# Ageing of a bead's adhesion by capillary condensation

## Question

A dry bead rests on a rough film. At time $t=0$ vapour at relative pressure $H<1$ is admitted, and liquid bridges begin to nucleate in the narrow gaps between the two surfaces. Find the mean capillary force $F(t)$, its slope $dF/d(\ln t)$, and the force after 86400 s.

The setting is a glass bead on rough titanium nitride in ethanol vapour at $H$ = 0.7 and 300 K. It is treated as a model system: all parameters of the liquid, the surfaces and the kinetics in the table are assumed, so the numerical results belong to the model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Number density of the liquid | $n$ | 10 nm⁻³ |
| Surface tension of the liquid | $\gamma$ | 0.02 N/m |
| Cosine of the contact angle, both walls | $\cos\theta$ | 0.9 |
| Area of the nucleus | $s$ | 3 nm² |
| Attempt time | $t_0$ | 10⁻⁹ s |
| Gaps per unit height | $g$ | 50 nm⁻¹ |
| Force added per bridge | $f$ | 1 nN |

**Premises.**

1. The gap heights $h$ stay fixed, and $g$ is constant for all $h>0$.
2. The vapour is ideal, the liquid is incompressible, and the vapour density is neglected against $n$.
3. The barrier in a gap is the bulk work of assembling a nucleus of area $s$ that spans it. The wetting energy enters the stability of the filled gap, not the barrier. The values of $s$ and $t_0$ are the same for all gaps.
4. Gaps nucleate independently, each at a constant rate $1/\tau(h)$.
5. A bridge persists and adds the force $f$ if filling its gap lowers the grand potential. If filling raises the grand potential, the liquid evaporates at once and adds no force.
6. The stability of a filled gap is judged for locally parallel walls, with the energy of the rim left out.

Moving one molecule from the vapour into the liquid costs $kT\ln(1/H)$, where $k$ is Boltzmann's constant. A nucleus holds $nsh$ molecules, so

$$\Delta E(h)=n s h\,kT\ln(1/H),\qquad \tau(h)=t_0\,e^{\Delta E/kT}=t_0\,e^{h/\lambda},\qquad \lambda=\frac{1}{n s\ln(1/H)} .$$

In the model $\lambda$ = 0.0935 nm.

## Attempt A: WRONG

*This attempt reaches a wrong force and a wrong slope at 86400 s.*

**A1.** With a constant nucleation rate, the probability that a gap has nucleated by time $t$ is

$$P(h,t)=1-\exp\!\left(-\frac{t}{\tau(h)}\right).$$

**A2.** Each filled gap adds $f$, and there are $g\,dh$ gaps between $h$ and $h+dh$. Hence

$$F_{\rm A}(t)=g f\int_0^{\infty}P(h,t)\,dh .$$

**A3.** Substitute $u=(t/t_0)e^{-h/\lambda}$, for which $dh=-\lambda\,du/u$:

$$F_{\rm A}=g f\lambda\int_0^{t/t_0}\frac{1-e^{-u}}{u}\,du
=g f\lambda\left[\ln\frac{t}{t_0}+\gamma_{\rm E}+E_1\!\left(\frac{t}{t_0}\right)\right].$$

Here $\gamma_{\rm E}$ is Euler's constant and $E_1(x)=\int_x^\infty e^{-u}u^{-1}du$.

**A4.** Since $E_1(x)<e^{-x}/x$ for $x>0$, the last term is dropped for $t\gg t_0$. The attempt concludes that at all such times

$$F_{\rm A}=g f\lambda\left[\ln\frac{t}{t_0}+\gamma_{\rm E}\right],\qquad
\frac{dF_{\rm A}}{d(\ln t)}=\frac{g f}{n s\ln(1/H)} .$$

**A5.** The slope is 4.67 nN per unit of $\ln t$, and the force after 86400 s is 153 nN. **Both are wrong as statements about this time.**

## The symptom

The force in A4 grows without bound as $t\to\infty$. This has to be compared with the number of gaps that can hold liquid.

At the chemical potential of the vapour, the pressure in the liquid lies below that in the vapour by $nkT\ln(1/H)$. Filling a gap of height $h$ therefore costs $nhkT\ln(1/H)$ per unit area. By Young's equation, wetting lowers the energy of each wall by $\gamma\cos\theta$ per unit area. The change in grand potential per unit area is

$$\omega(h)=n h\,kT\ln(1/H)-2\gamma\cos\theta .$$

It is negative for $h<h_c$ and positive for $h>h_c$, where

$$h_c=\frac{2\gamma\cos\theta}{n kT\ln(1/H)} .$$

In the model $h_c$ = 2.44 nm. By premise 5, the gaps that can carry lasting bridges number $g h_c$, so the force must obey

$$F(t)\le g f h_c .$$

This ceiling is 122 nN. The answer of 153 nN lies above it.

The same contradiction appears in terms of heights. The quantity $F_{\rm A}/(gf)$ is the integral of $P$ over $h$, and it equals 3.05 nm. Because $P\le1$, an integral larger than $h_c$ requires a contribution from gaps above $h_c$. For a gap of height 3.05 nm, filling changes the grand potential by $\omega$ = 0.00910 J/m², which is positive. Such a gap does not keep its liquid.

## The faulty line

The fault is the upper limit in **A2**. The integral runs to $h=\infty$ and counts each nucleation event as a lasting bridge. By premise 5, the gaps with $h>h_c$ contribute no force. The upper limit must be $h_c$.

The barrier, the probability in A1 and the substitution in A3 remain valid. The faulty limit lets the logarithm continue after the supply of gaps below $h_c$ has been used up.

## Mended derivation

**B1. Correct range of heights.**

$$F(t)=g f\int_0^{h_c}\left[1-\exp\!\left(-\frac{t}{t_0}e^{-h/\lambda}\right)\right]dh .$$

**B2. The filling time.** The nucleation time at the upper limit is

$$t_s=\tau(h_c)=t_0\,e^{h_c/\lambda},\qquad
\frac{h_c}{\lambda}=\frac{2\gamma s\cos\theta}{kT} .$$

The factor $n\ln(1/H)$ has cancelled. At fixed $\gamma$, $\theta$, $s$, $t_0$ and $T$, the filling time is therefore independent of $H$. In the model $h_c/\lambda$ = 26.1 and $t_s$ = 211 s.

**B3. The integral.** With the same substitution as in A3, the lower limit in $u$ is now $t/t_s$:

$$F=g f\lambda\int_{t/t_s}^{t/t_0}\frac{1-e^{-u}}{u}\,du .$$

The term $1/u$ gives $\ln(t_s/t_0)=h_c/\lambda$. The term $-e^{-u}/u$ gives $-E_1(t/t_s)+E_1(t/t_0)$. Hence

$$\boxed{F(t)=g f\lambda\left[\frac{h_c}{\lambda}-E_1\!\left(\frac{t}{t_s}\right)+E_1\!\left(\frac{t}{t_0}\right)\right]}$$

**B4. The slope.** Since $dE_1(x)/d(\ln x)=-e^{-x}$,

$$\boxed{\frac{dF}{d(\ln t)}=\frac{g f}{n s\ln(1/H)}\left[e^{-t/t_s}-e^{-t/t_0}\right]}$$

**B5. The two regimes.** For $t_0\ll t\ll t_s$ the bracket tends to 1, which gives the logarithmic ageing law

$$\frac{dF}{d(\ln t)}=\frac{g f}{n s\ln(1/H)}\qquad(t_0\ll t\ll t_s).$$

For $t\gg t_s$ the bracket tends to 0 and the force approaches its plateau,

$$F\to g f h_c=\frac{2 g f\gamma\cos\theta}{n kT\ln(1/H)}\qquad(t\gg t_s).$$

With the other parameters fixed, a change of $H$ multiplies the logarithmic slope and the plateau by the same factor.

**B6. The requested values.** The time 86400 s exceeds $t_s$ by a factor of 410. The force is 122 nN. The slope is less than one millionth of the value claimed in A5.

## Size of the error

Subtracting B3 from A3 leaves the contribution of the gaps above $h_c$:

$$F_{\rm A}-F=g f\lambda\int_0^{t/t_s}\frac{1-e^{-u}}{u}\,du
=g f\lambda\left[\ln\frac{t}{t_s}+\gamma_{\rm E}+E_1\!\left(\frac{t}{t_s}\right)\right].$$

The integrand is positive, so Attempt A overestimates the force at every $t>0$. Since $1-e^{-u}<u$ for $u>0$, the excess is smaller than $g f\lambda\,t/t_s$, which tends to zero as $t/t_s\to0$.

The term $E_1(t/t_0)$ is dropped from both forces in the table, where $t/t_0$ is at least 1.00 × 10⁹.

| Time (s) | Attempt A (nN) | Mended force (nN) | Excess (nN) |
|---|---|---|---|
| 1 | 99.53 | 99.51 | 0.0221 |
| 1000 | 131.8 | 121.8 | 9.98 |
| 86400 | 152.6 | 121.8 | 30.8 |

After 86400 s the force from Attempt A is too large by 30.8 nN, or 25.3 percent of the mended value.

The mean capillary force from Attempt A and from the mended derivation is plotted against time on a logarithmic axis, at $H$ = 0.7 and 300 K with the other parameters at their assumed values. The two curves run together at times well below $t_s$ = 211 s and separate around it. Attempt A then continues its logarithmic rise above the ceiling $g f h_c$, while the mended force levels off there.

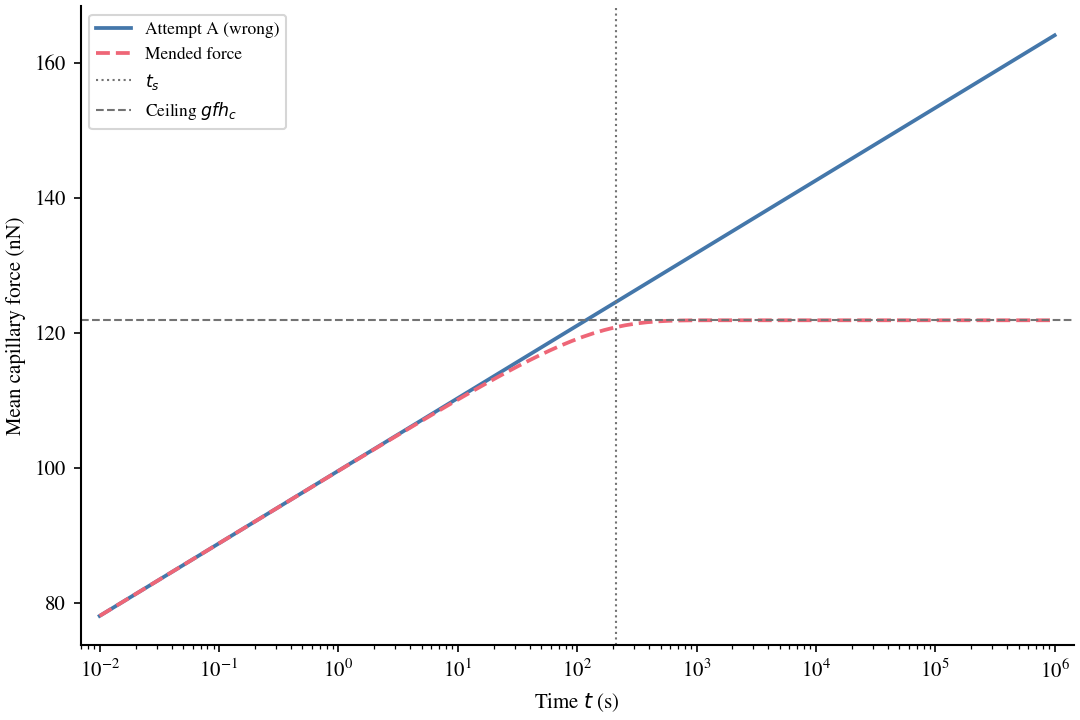

For $t\gg t_s$ the relative error approaches the form

$$\frac{F_{\rm A}-F}{F}\simeq\frac{kT}{2\gamma s\cos\theta}\left[\ln\frac{t}{t_s}+\gamma_{\rm E}\right].$$

In this regime each further tenfold increase in time adds 8.83 percent of the plateau force to the error. The relative error is independent of $g$ and $f$, which multiply both forces. It is also independent of $H$ at fixed $\gamma$, $\theta$, $s$, $t_0$ and $T$, because neither $t_s$ nor $h_c/\lambda$ contains $H$.

## Marking scheme

| Step | Marks |
|---|---|
| Barrier and nucleation time $\tau(h)$ | 2 |
| Stability condition and $h_c$ | 3 |
| Force integral with upper limit $h_c$ | 2 |
| Filling time $t_s$ and its independence of $H$ | 2 |
| Slope with both of its time limits | 2 |
| Plateau force at the requested time | 1 |

**Final answer.** The logarithmic slope $g f/[n s\ln(1/H)]$ holds for $t_0\ll t\ll t_s$ under the stated premises. After 86400 s the model force is 122 nN, at the plateau $g f h_c$.